## Elastic moduli from the energy penalty of a coherent nucleus

### Problem

A spherical Ge₂Sb₂Te₅ crystallite grows coherently inside a large body of its glass. An atomistic calculation at one fixed temperature would yield the four quantities below. Their values are made for this exercise and rounded as such data are. The errors are independent standard errors that include the rounding.

| Quantity | Value | Standard error |
|---|---|---|
| Driving force $g_0$ of stress-free crystallisation (J/cm³) | 182 | 1 |
| Driving force $g_m$ of the embedded crystallite (J/cm³) | 161 | 1 |
| Free volume strain $v$ (%) | −6.0 | 0.2 |
| Elastic volume strain $e$ of the embedded crystallite (%) | 1.7 | 0.1 |

Driving forces are free energies released per unit crystallite volume, positive when crystallisation is favoured. The strain $v$ is the relative volume change from glass to crystal when both are stress-free. The strain $e$ is measured from the stress-free crystal, so $e>0$ means that the crystallite is stretched. The work of forming a crystallite of radius $R$ is

$$\Delta F(R)=4\pi R^2\gamma-\frac{4\pi}{3}g_mR^3 ,$$

with an interface energy $\gamma$ independent of $R$ and of strain.

Find the bulk modulus $K$ of the crystallite and the shear modulus $G$ of the glass, with their errors. Find also the factor by which elasticity raises the nucleation barrier.

### Forward model

Both phases are taken as isotropic and linearly elastic, the strains as small, the free strain as a pure dilatation, and the glass as stress-free far away. The interface neither slips nor opens, and no stress relaxes by flow.

Radial equilibrium requires

$$\frac{d}{dr}\left[\frac{1}{r^2}\frac{d(r^2u)}{dr}\right]=0,\qquad u=Br+\frac{A}{r^2}.$$

Finiteness at the centre leaves $u=Br$ in the crystallite, with $B=\theta/3$ for a uniform total volume strain $\theta$. Decay at infinity leaves $u=A/r^2$ in the glass, and continuity at $r=R$ gives $A=\theta R^3/3$.

The strain in the glass is $A/r^3$ in each tangential direction and minus twice that radially. The sum of the three strains vanishes, so the glass stores shear energy alone, with density $6GA^2/r^6$. Divided by the crystallite volume, its energy is

$$\frac{3}{4\pi R^3}\int_R^\infty \frac{6GA^2}{r^6}\,4\pi r^2\,dr=\frac{2}{3}G\theta^2 .$$

The crystallite has elastic strain $e=\theta-v$. The total elastic energy per unit crystallite volume is therefore

$$f(\theta)=\frac12K(\theta-v)^2+\frac23G\theta^2 .$$

With $M=4G/3$, setting $df/d\theta=0$ gives

$$\theta=\frac{Kv}{K+M},\qquad e=-\frac{Mv}{K+M},$$

and the energy at this minimum is

$$w=\frac{KMv^2}{2(K+M)},\qquad g_m=g_0-w .$$

### Inversion

The product of $e$ and $v$ is $-Mv^2/(K+M)=-2w/K$. The product of $\theta=v+e$ and $v$ is $Kv^2/(K+M)=2w/M=3w/(2G)$. Hence

$$K=-\frac{2w}{ve},\qquad G=\frac{3w}{2v(v+e)},\qquad w=g_0-g_m .$$

Both moduli are positive when $w>0$ and $0<-e/v<1$, which the data satisfy. They give $w=$ 21 J/cm³, which is 11.5 % of $g_0$, and

- $K=$ 41.2 GPa,
- $G=$ 12.2 GPa.

Why are both the elastic energy and the elastic strain needed to fix the two moduli? The curves show the $G$ required at each $K$ by the energy $w=$ 21 J/cm³ and by the strain $e=$ 1.7 %, both with $v=$ −6.0 %. Each condition alone leaves a whole curve of possible pairs, one falling and one rising with $K$, and only their crossing gives the moduli found above.

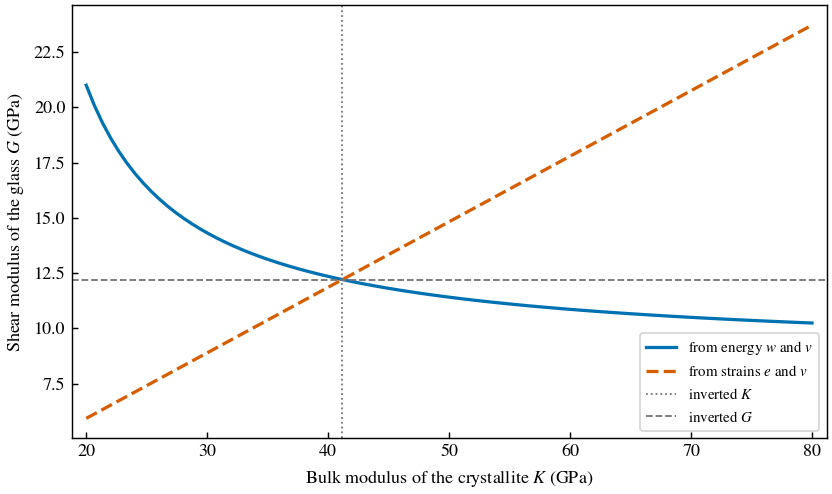

### Propagation of errors

Write $\sigma_x$ for the standard error of $x$. Independence of the two driving forces gives $\sigma_w^2=\sigma_{g_0}^2+\sigma_{g_m}^2$. To first order in the errors,

$$\frac{dK}{K}=\frac{dw}{w}-\frac{dv}{v}-\frac{de}{e},$$

$$\frac{dG}{G}=\frac{dw}{w}-\frac{2v+e}{v(v+e)}\,dv-\frac{de}{v+e}.$$

The three data errors are independent, so the squares of the terms add:

$$\left(\frac{\sigma_K}{K}\right)^2=\left(\frac{\sigma_w}{w}\right)^2+\left(\frac{\sigma_v}{v}\right)^2+\left(\frac{\sigma_e}{e}\right)^2,$$

$$\left(\frac{\sigma_G}{G}\right)^2=\left(\frac{\sigma_w}{w}\right)^2+\left[\frac{(2v+e)\sigma_v}{v(v+e)}\right]^2+\left(\frac{\sigma_e}{v+e}\right)^2 .$$

| Source | Contribution to $\sigma_K/K$ (%) | Contribution to $\sigma_G/G$ (%) |
|---|---|---|
| $w$ | 6.7 | 6.7 |
| $v$ | 3.3 | 8.0 |
| $e$ | 5.9 | 2.3 |
| Root of summed squares | 9.5 | 10.7 |

The energy difference contributes most to the error of $K$, and the free strain most to that of $G$.

The errors of $K$ and $G$ are correlated because both moduli come from the same data. In their ratio $w$ cancels:

$$\frac GK=-\frac{3}{4}\,\frac{e}{v+e},\qquad
\frac{\sigma_{G/K}}{G/K}=\frac{\sqrt{(v\sigma_e/e)^2+\sigma_v^2}}{|v+e|}.$$

This gives $G/K=$ 0.297 ± 0.028. The relative error is 9.4 %, against 14.3 % if $K$ and $G$ were wrongly treated as independent.

### Nucleation barrier

The maximum of $\Delta F$ lies at $R^*=2\gamma/g_m$ and has the height $(16\pi/3)\,\gamma^3/g_m^2$. Without elastic energy $g_0$ replaces $g_m$, so elasticity multiplies the barrier by

$$b=\left(\frac{g_0}{g_m}\right)^2,\qquad
\frac{\sigma_b}{b}=2\sqrt{\left(\frac{\sigma_{g_0}}{g_0}\right)^2+\left(\frac{\sigma_{g_m}}{g_m}\right)^2}.$$

### Result

- $K=$ 41.2 ± 3.9 GPa
- $G=$ 12.2 ± 1.3 GPa
- $b=$ 1.28 ± 0.02

These values belong to the model nucleus defined by the exercise data.